# Island density versus deposition flux under complete condensation

Monomers that arrive on a surface at flux $F$, diffuse, do not desorb and gather into islands one layer thick produce, at fixed coverage, a density of stable islands

$$N\propto\left(\frac{F}{D}\right)^{i/(i+2)}\exp\left[\frac{E_i}{(i+2)k_BT}\right].\tag{1}$$

Here $D$ is the monomer diffusion rate and $T$ the temperature. The critical size $i$ is the size above which clusters do not lose monomers. The binding energy $E_i$ is the energy needed to separate the critical cluster into free monomers, so it is positive for a bound cluster and $E_1=0$.

Because $E_1=0$, the smallest critical size at which both factors of (1) appear is $i=2$. That case needs three populations: monomers, dimers and stable islands. We solve this model in closed form, extend it to any $i$, and evaluate it for MoS₂ monolayer domains on sapphire.

## Premises and conventions

The surface is a triangular lattice of sites, each of area $A$. The densities of monomers ($n$), dimers ($m$) and stable islands ($N$) are numbers per site. The flux $F$ is in monolayers (ML) per second, and the coverage after a time $t$ is $\theta=Ft$. The rate $D$ is the diffusion coefficient divided by $A$, and we write

$$D=D_0e^{-\beta E_d},\qquad \beta=\frac{1}{k_BT},\qquad R=\frac{D}{F},$$

with a diffusion barrier $E_d$ and a constant prefactor $D_0$.

1. There is one effective monomer. For MoS₂ it stands for one formula unit, and $F$ is the rate at which the precursor chemistry delivers such units to the surface.
2. Condensation is complete: nothing desorbs.
3. The substrate is a uniform terrace without steps or traps. Monomers move, and clusters do not.
4. Islands are one layer thick and the coverage is low. The rate equations treat islands as points, without coalescence or direct deposition onto them.
5. Capture follows mean-field rate laws with constant capture numbers. Per site and unit time, $\sigma_1Dn^2$ dimers form, $\sigma_2Dnm$ dimers become trimers, and stable islands take up $\sigma DnN$ monomers. Any factor for identical partners is contained in $\sigma_1$.
6. A dimer splits at a rate $\gamma$ fixed by detailed balance. Trimers and larger clusters are stable.
7. Monomers and dimers are in a quasi-steady state, and growth of stable islands is the sink that balances the flux. These balances are imposed from $\theta=0$, where $N=0$.

The triangular lattice has $c_2=3$ nearest-neighbour bonds per site. In a dilute lattice gas with no vibrational entropy of binding, each bond holds a dimer with probability $n^2e^{\beta E_2}$. The equilibrium dimer density is then $K_2n^2$, and equating formation with splitting gives

$$K_2=c_2e^{\beta E_2},\qquad \gamma=\frac{\sigma_1D}{K_2}.$$

## The three rate equations

Premises 1 to 6 give

$$\frac{dn}{dt}=F-2\sigma_1Dn^2+2\gamma m-\sigma_2Dnm-\sigma DnN,$$

$$\frac{dm}{dt}=\sigma_1Dn^2-\gamma m-\sigma_2Dnm,$$

$$\frac{dN}{dt}=J=\sigma_2Dnm,$$

where $J$ is the nucleation rate. Adding the three equations with weights 1, 2 and 3 yields the mass balance

$$F=\sigma DnN+3J+\frac{dn}{dt}+2\frac{dm}{dt}.\tag{2}$$

Premise 7 keeps the first term on the right of (2) and sets $dm/dt=0$ in the dimer equation. Hence

$$n=\frac{1}{\sigma RN},\qquad m=\frac{\sigma_1Dn^2}{\gamma+\sigma_2Dn}.\tag{3}$$

Inserting $m$ into $J$ and inverting gives

$$\frac{1}{J}=\frac{1}{\sigma_1Dn^2}+\frac{1}{\sigma_2K_2Dn^3}.\tag{4}$$

The first term is the inverse rate of dimer formation. The second is the inverse rate at which an equilibrium population of dimers would capture a third monomer. By (3), each new island lowers $n$, and by (4) this slows further nucleation.

## Solution in closed form

Since $d\theta/dN=F/J$, equations (3) and (4) give

$$\frac{d\theta}{dN}=\frac{\sigma^2R}{\sigma_1}N^2+\frac{\sigma^3R^2}{\sigma_2K_2}N^3.$$

Integration from $N=0$ gives

$$\theta=\frac{\sigma^2R}{3\sigma_1}N^3+\frac{\sigma^3R^2}{4\sigma_2K_2}N^4.\tag{5}$$

The right side rises monotonically from zero, so each coverage has one positive root $N$. Dividing by $\theta$ puts (5) in the form

$$\left(\frac{N}{N_1}\right)^3+\left(\frac{N}{N_2}\right)^4=1,\tag{6}$$

$$N_1=\left(\frac{3\sigma_1\theta}{\sigma^2}\right)^{1/3}\left(\frac{F}{D}\right)^{1/3},\qquad N_2=\left(\frac{4\sigma_2c_2\theta}{\sigma^3}\right)^{1/4}\left(\frac{F}{D}\right)^{1/2}e^{\beta E_2/4}.$$

Call the second term of (6) the weight $w=(N/N_2)^4$, so that the first is $1-w$. Their ratio compares the two fates of a dimer, splitting and capture:

$$\frac{w}{1-w}=\frac{3}{4}\,\frac{\gamma}{\sigma_2Dn}.$$

- For $\gamma\ll\sigma_2Dn$, dimers grow before they split. Then $w\to0$ and $N\to N_1$, which is (1) with $i=1$ and $E_1=0$.
- For $\gamma\gg\sigma_2Dn$, dimers reach the equilibrium density $K_2n^2$. Then $w\to1$ and $N\to N_2$, which is (1) with $i=2$.

The two power laws cross at the flux $F_\times$, where both equal $N_\times$:

$$F_\times=\frac{9\sigma_1^2D}{8}\sqrt{\frac{\sigma\theta}{(\sigma_2K_2)^3}},\qquad N_\times=\frac{3\sigma_1}{2}\sqrt{\frac{\theta}{\sigma\sigma_2K_2}}.$$

With $f=F/F_\times$ and $y=N/N_\times$, equation (6) becomes $y^3/f+y^4/f^2=1$. This is a quadratic in $f$, and its positive root is

$$f=\frac{y^2}{2}\left(y+\sqrt{y^2+4}\right),\qquad w=\frac{y^4}{f^2}=\frac{4}{\left(y+\sqrt{y^2+4}\right)^2}.\tag{7}$$

Equation (7) gives the flux that produces any chosen island density. It tends to $y=f^{1/2}$ at low flux and to $y=f^{1/3}$ at high flux, and $w$ falls monotonically as $f$ rises. Since $F_\times\propto e^{-\beta(E_d+3E_2/2)}$, heating at fixed flux lowers $f$ and moves the model towards $i=2$.

Equation (6) also bounds the error of the power laws. Let $z$ be $N$ divided by the smaller of $N_1$ and $N_2$. Both terms of (6) are positive, so $z<1$. Neither $N/N_1$ nor $N/N_2$ exceeds $z$, so $z^3+z^4\ge1$, which means that $z$ is at least 0.819. The bound is reached at $F=F_\times$.

## Flux exponent and Arrhenius slope

The two terms of (6) are proportional to $RN^3/\theta$ and to $R^2N^4e^{-\beta E_2}/\theta$. Their sum is constant, so differentiation gives

$$(3+w)\,d\ln N+(1+w)\,d\ln R-wE_2\,d\beta-d\ln\theta=0.\tag{8}$$

Using $d\ln R=-d\ln F-E_d\,d\beta$ at fixed coverage, we obtain the flux exponent $\chi$ and the apparent activation energy $E_{\rm app}$:

$$\chi=\frac{\partial\ln N}{\partial\ln F}=\frac{1+w}{3+w},\qquad E_{\rm app}=\frac{\partial\ln N}{\partial\beta}=\frac{(1+w)E_d+wE_2}{3+w}.\tag{9}$$

The exponent has the form $i/(i+2)$ with $i$ replaced by $1+w$, and it lies between 1/3 and 1/2. The apparent energy runs from $E_d/3$ at $w=0$ to $(2E_d+E_2)/4$ at $w=1$. An Arrhenius slope in the $i=2$ limit therefore fixes one combination of $E_d$ and $E_2$, and the slopes in the two limits together fix both energies.

## Comparison with the general statement

Replace premise 6 by a ladder in which clusters of up to $i$ monomers can lose a monomer and larger clusters are stable. A cluster of size $j$ has density $n_j$, capture number $\sigma_j$, binding energy $E_j$ and $c_j$ configurations per site. Its equilibrium density is $K_jn^j$, with $K_j=c_je^{\beta E_j}$, $K_1=1$ and $n_1=n$. Detailed balance fixes the splitting rates through $\gamma_{j+1}K_{j+1}=\sigma_jDK_j$.

Premise 7 now applies to every size up to $i$, so the same net current passes each rung:

$$J=\sigma_jDnn_j-\gamma_{j+1}n_{j+1}\quad(j<i),\qquad J=\sigma_iDnn_i.$$

Dividing the equation for rung $j$ by $\sigma_jDK_jn^{j+1}$ gives

$$\frac{J}{\sigma_jDK_jn^{j+1}}=\frac{n_j}{K_jn^j}-\frac{n_{j+1}}{K_{j+1}n^{j+1}},$$

with the last term absent for $j=i$. Summed over $j$, the right sides telescope to 1, so

$$\frac{1}{J}=\sum_{j=1}^{i}\frac{1}{\sigma_jDK_jn^{j+1}}.\tag{10}$$

Substituting $n=1/(\sigma RN)$ and integrating $d\theta/dN=F/J$ term by term gives

$$\sum_{j=1}^{i}\left(\frac{N}{N_j}\right)^{j+2}=1,$$

$$N_j=\left[\frac{(j+2)\sigma_jc_j\theta}{\sigma^{j+1}}\right]^{1/(j+2)}\left(\frac{F}{D}\right)^{j/(j+2)}\exp\left[\frac{E_j}{(j+2)k_BT}\right].\tag{11}$$

For $i=2$ these are the equations of the three-population model. If the critical cluster is in equilibrium with the monomers, $n_i=K_in^i$, then $J=\sigma_iDK_in^{i+1}$ and (10) reduces to its last term. The result is $N=N_i$, which is (1) together with its prefactor. Equation (1) thus holds under premises 1 to 5 and 7, with equilibrium of the critical cluster and at fixed coverage.

The exponents can be read from this derivation. Nucleation involves $i+1$ monomers, each contributing a factor $n\propto1/(RN)$, and the attempt rate per deposited monolayer contributes one factor $R$. Thus $dN/d\theta\propto K_iR^{-i}N^{-(i+1)}$, and integration raises the power of $N$ to $i+2$.

Without equilibrium of the critical cluster, define the weights $w_j=(N/N_j)^{j+2}$ and the means $\bar i=\sum_j jw_j$ and $\bar E=\sum_j w_jE_j$. The differentiation that led to (8) now gives

$$\chi=\frac{\bar i}{\bar i+2},\qquad E_{\rm app}=\frac{\bar iE_d+\bar E}{\bar i+2}.$$

The local slopes keep the form that (1) predicts, with weighted means in place of $i$ and $E_i$. In the three-population model $\bar i=1+w$ and $\bar E=wE_2$.

## Numbers for a model of MoS₂ on sapphire

We take the site spacing to be the in-plane lattice constant of bulk 2H-MoS₂, $a$ = 3.16 Å (compiled value at room temperature, arXiv:1605.07067). The site area $A=\sqrt3\,a^2/2$ is 0.0865 nm², and one monolayer holds 1.16 × 10¹⁵ formula units per cm².

The sapphire enters through the kinetic parameters, all of which are assumed:

- diffusion prefactor $D_0$ = 1 × 10¹³ s⁻¹ and barrier $E_d$ = 1.0 eV;
- dimer binding energy $E_2$ = 1.2 eV;
- capture numbers $\sigma_1$ = 2, $\sigma_2$ = 2 and $\sigma$ = 5.

The results below are therefore those of the model and not measured properties of MoS₂ on sapphire.

At $T$ = 1000 K and $\theta$ = 0.1, the diffusion rate is $D$ = 9.12 × 10⁷ s⁻¹ and the dimer splitting rate is $\gamma$ = 54.5 s⁻¹. The crossover lies at $F_\times$ = 0.0168 ML/s, with $N_\times/A$ = 1.90 × 10¹¹ cm⁻². Solving (7) for $y$ and using (9) gives the table, in which $N_1$ and $N_2$ are the general law (11) for critical sizes 1 and 2.

| $F$ (ML/s) | $N/A$ (cm⁻²) | $N_1/A$ (cm⁻²) | $N_2/A$ (cm⁻²) | $\bar i$ | $\chi$ | $E_{\rm app}$ (eV) |
|---|---|---|---|---|---|---|
| 0.0001 | 1.44 × 10¹⁰ | 3.44 × 10¹⁰ | 1.46 × 10¹⁰ | 1.93 | 0.491 | 0.774 |
| 0.001 | 4.37 × 10¹⁰ | 7.41 × 10¹⁰ | 4.63 × 10¹⁰ | 1.79 | 0.473 | 0.724 |
| 0.01 | 1.25 × 10¹¹ | 1.60 × 10¹¹ | 1.46 × 10¹¹ | 1.52 | 0.432 | 0.611 |
| 0.1 | 3.17 × 10¹¹ | 3.44 × 10¹¹ | 4.63 × 10¹¹ | 1.22 | 0.379 | 0.460 |
| 1 | 7.26 × 10¹¹ | 7.41 × 10¹¹ | 1.46 × 10¹² | 1.06 | 0.346 | 0.370 |

At the lowest flux the $i=2$ law exceeds the solution of the model by 1.9%. At the highest flux the $i=1$ law exceeds it by 2.1%. The limiting Arrhenius slopes are 0.800 eV for $i=2$ and 0.333 eV for $i=1$.

The plot below shows the island density $N/A$ from (7) against the flux at $T$ = 1000 K and $\theta$ = 0.1, together with the two power laws. On the logarithmic axes the solution follows $N_2$, of slope 1/2, at low flux and bends over to $N_1$, of slope 1/3, at high flux. It stays below both laws and departs most from the smaller one at $F_\times$ = 0.0168 ML/s, where it is 0.819 times their common value.

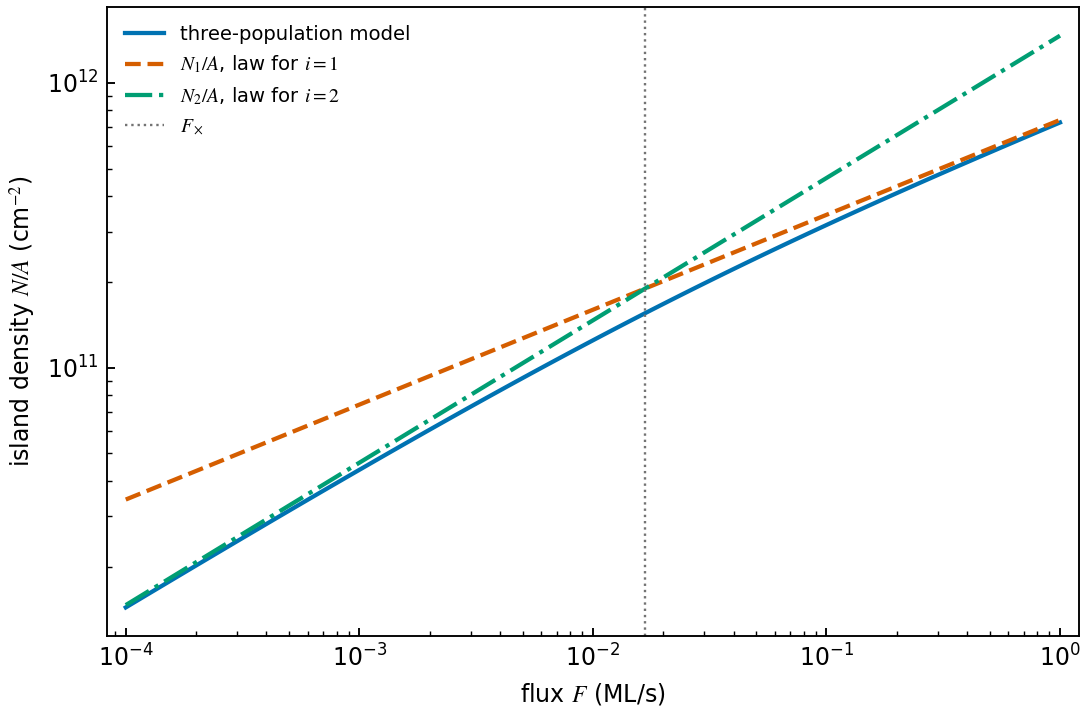

Because the domains are one layer thick, their mean area is $\theta A/N$, which is 80.2 nm² at 0.01 ML/s. By (7), making this area ten times larger at the same coverage and temperature requires a flux lower by a factor of 134. This lies between the factors $10^2$ and $10^3$ that (1) gives for $i=2$ and $i=1$. Keeping the flux and heating to 1100 K instead multiplies the mean area by 2.06 and raises $\bar i$ from 1.52 to 1.84.

## Size of the terms dropped in premise 7

The solution lets us evaluate the terms that premise 7 removed. Equation (8) gives $J/F=dN/d\theta=N/[(3+w)\theta]$. Equation (3) gives $|dn/dN|=n/N$ and $|dm/dN|\le2m/N$, because the logarithmic slope of $m$ against $n$ lies between 1 and 2.

The three terms dropped from (2), added in magnitude and divided by $F$, are therefore at most $\epsilon$. The term $dm/dt$ dropped from the dimer equation, in magnitude and divided by $J$, is at most $\delta$:

$$\epsilon=\frac{3N+n+4m}{(3+w)\theta},\qquad \delta=\frac{2m}{N}.$$

At $\theta$ = 0.1, the lowest flux in the table gives $\epsilon$ = 0.0095% and $\delta$ = 0.016%. The highest flux gives $\epsilon$ = 0.62% and $\delta$ = 1.0%.